## Thin-film limit of magnetostatics: a local shape anisotropy

### Premises and dimensional analysis

A flat element of thickness $t$, width $L$ and area $A\propto L^2$ has magnetisation $M_s\mathbf m(x,y)$, with $|\mathbf m|=1$ and no variation along the film normal $z$. The magnetostatic energy $E$ is $(\mu_0/2)\int H^2\,dV$ over all space. For a prescribed pattern $\mathbf m(x/L,y/L)$, the available quantities are $\mu_0$, $M_s$, $t$ and $L$, so

$$\frac{E}{At}=\frac{\mu_0M_s^2}{2}\,e(p),\qquad p=\frac tL .$$

The magnetisation $M_s$ sets the energy scale alone; the regimes are set by $p$ and, for a component of lateral wavenumber $k$, by $kt$.

### Small and large $kt$

Let $\hat{\mathbf m}(\mathbf k)=\int\mathbf m\,e^{-i\mathbf k\cdot\mathbf r}d^2r$, with $\mathbf m=0$ outside the element. Charges at heights $z,z'$ interact through $e^{-k|z-z'|}/(2k)$. The face charges $\pm M_s\hat m_z$ and the charge density $-iM_s\mathbf k\cdot\hat{\mathbf m}$, which includes edge charges, have opposite parity about the midplane, so their cross term vanishes. Integration over thickness gives

$$e=\frac1A\int\!\frac{d^2k}{(2\pi)^2}\left[G\,|\hat m_z|^2+(1-G)\,|\hat{\mathbf k}\cdot\hat{\mathbf m}|^2\right],\qquad G(kt)=\frac{1-e^{-kt}}{kt}.$$

The limits of the weight are

- $kt\ll1$: $1-G=kt/2-(kt)^2/6+\dots$
- $kt\gg1$: $G=1/(kt)$, up to the term $-e^{-kt}/(kt)$.

The two weights are equal at $kt=1.59$, or at a wavelength of $3.94\,t$.

### The limit $t/L\to0$

By Parseval's theorem,

$$e=\langle m_z^2\rangle+\frac1A\int\!\frac{d^2k}{(2\pi)^2}(1-G)\left[|\hat{\mathbf k}\cdot\hat{\mathbf m}|^2-|\hat m_z|^2\right],$$

where the angle brackets denote the area average. Take $\mathbf m$ smooth up to a smooth convex edge. For $kL\gg1$, an edge jump $f$ has a one-dimensional transform of squared modulus $f^2/k^2$ along the edge normal. Both directions of the normal contribute, so, apart from oscillating terms,

$$\int_0^{2\pi}|\hat f|^2d\varphi\simeq\frac{4\pi}{k^3}\oint f^2ds .$$

With $1-G\simeq kt/2$, the range $1/L<k<1/t$ contributes $\int dk/k=\ln(L/t)$. Hence

$$e=\langle m_z^2\rangle+\frac{t}{2\pi A}\ln\frac Lt\oint(m_n^2-m_z^2)\,ds+O\!\left(\frac tL\right),$$

where $m_n$ is the component along the in-plane edge normal. The limiting energy density is therefore the local term $(\mu_0M_s^2/2)\langle m_z^2\rangle$. Edges produce the logarithmic correction; smooth volume charges contribute at order $t/L$.

### A uniformly magnetised disc

For a disc of diameter $L$, let $e=N_z$ for $\mathbf m$ along $z$ and $e=N_x$ for $\mathbf m$ in the plane. Put $D=1-N_z$. The transform of the disc gives, with $q=kL/2$,

$$D=2\int_0^\infty J_1^2(q)\,[1-G(2pq)]\frac{dq}{q},\qquad N_x=\frac D2 .$$

The factor $1/2$ is the angular average of $(\hat{\mathbf k}\cdot\mathbf m)^2$. Neumann's formula $J_1^2(q)=\pi^{-1}\int_0^\pi J_0(2q\sin\frac\theta2)\cos\theta\,d\theta$ and integration over $q$ give, with $s=\sin(\theta/2)$,

$$D=\frac2\pi\int_0^\pi\cos\theta\left[\operatorname{arsinh}\frac ps-\frac{\sqrt{p^2+s^2}-s}{p}\right]d\theta .$$

In complete elliptic integrals $K(m)$ and $E(m)$ of parameter $m=1/(1+p^2)$,

$$D=\frac{4}{3\pi p}\left\{\sqrt{1+p^2}\,\left[p^2K(m)+(1-p^2)E(m)\right]-1\right\}.$$

**Thin disc, $p\ll1$.** Split the angular integral at $\delta$, with $p\ll\delta\ll1$. Below $\delta$, $s\simeq\theta/2$ gives $p[\ln(\delta/p)+3/2]$. Above it, the bracket is $p/(2s)$ and gives $p[\ln(4/\delta)-2]$. The sum is independent of $\delta$:

$$D\simeq\frac{2t}{\pi L}\left[\ln\frac{4L}{t}-\frac12\right].$$

**Tall disc, $p\gg1$.** Expanding the bracket in $s/p$ gives

$$N_z\simeq\frac{4L}{3\pi t}-\frac{L^2}{8t^2}.$$

The energy density of the perpendicular state minus that of the in-plane state is

$$K_s=\frac{\mu_0M_s^2}{2}\left(1-\frac{3D}{2}\right).$$

It changes sign at $D=2/3$, or $t/L=0.906$. The fractional correction $3D/2$ reaches one tenth at $t/L=0.0223$.

With volume $V=\pi L^2t/4$, the thin-disc correction to the energy difference has magnitude

$$\Delta E=\frac{3D}{2}\,\frac{\mu_0M_s^2}{2}V\simeq\frac38\mu_0M_s^2t^2L\left[\ln\frac{4L}{t}-\frac12\right].$$

At fixed $t$, the local energy grows as $L^2$ and $\Delta E$ as $L\ln L$ to leading order: the fraction falls while the absolute correction grows.

The energy difference $K_s$ falls away from its local value as the disc becomes thicker relative to its diameter, and changes sign at $t/L=0.906$; the thin-disc formula follows it at small $t/L$ but misses the sign change. The curves show $K_s$ in units of $\mu_0M_s^2/2$ for a uniformly magnetised disc, with $D$ taken from the elliptic form and from the thin-disc formula.

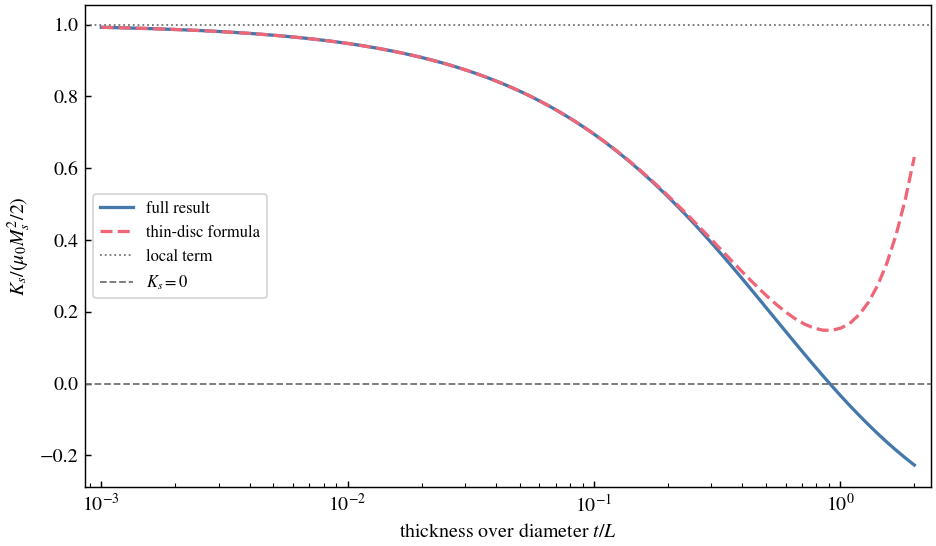

### Numbers for a free layer

Consider a model CoFeB free layer, a disc with $t=1$ nm and $L=100$ nm at $300$ K, with assumed $M_s=10^{6}$ A/m. The table uses the elliptic form of $D$.

| Quantity | Value |
|---|---|
| $\mu_0M_s^2/2$ | 6.28 × 10⁵ J/m³ |
| $D=1-N_z$ | 0.0350 |
| Fractional correction $3D/2$ | 0.0524 |
| $K_s$ | 5.95 × 10⁵ J/m³ |
| $\Delta E/(k_BT)$ | 62.5 |
| $1-G$ at wavelength $L$ | 0.0308 |
| Wavelength at which $G=1/2$ | 3.94 nm |
| Width at which $3D/2=1/10$ | 44.8 nm |
| Width at which $K_s=0$ | 1.10 nm |

For this model disc, the local term overestimates the energy difference between the uniform perpendicular and in-plane states by $62.5\,k_BT$.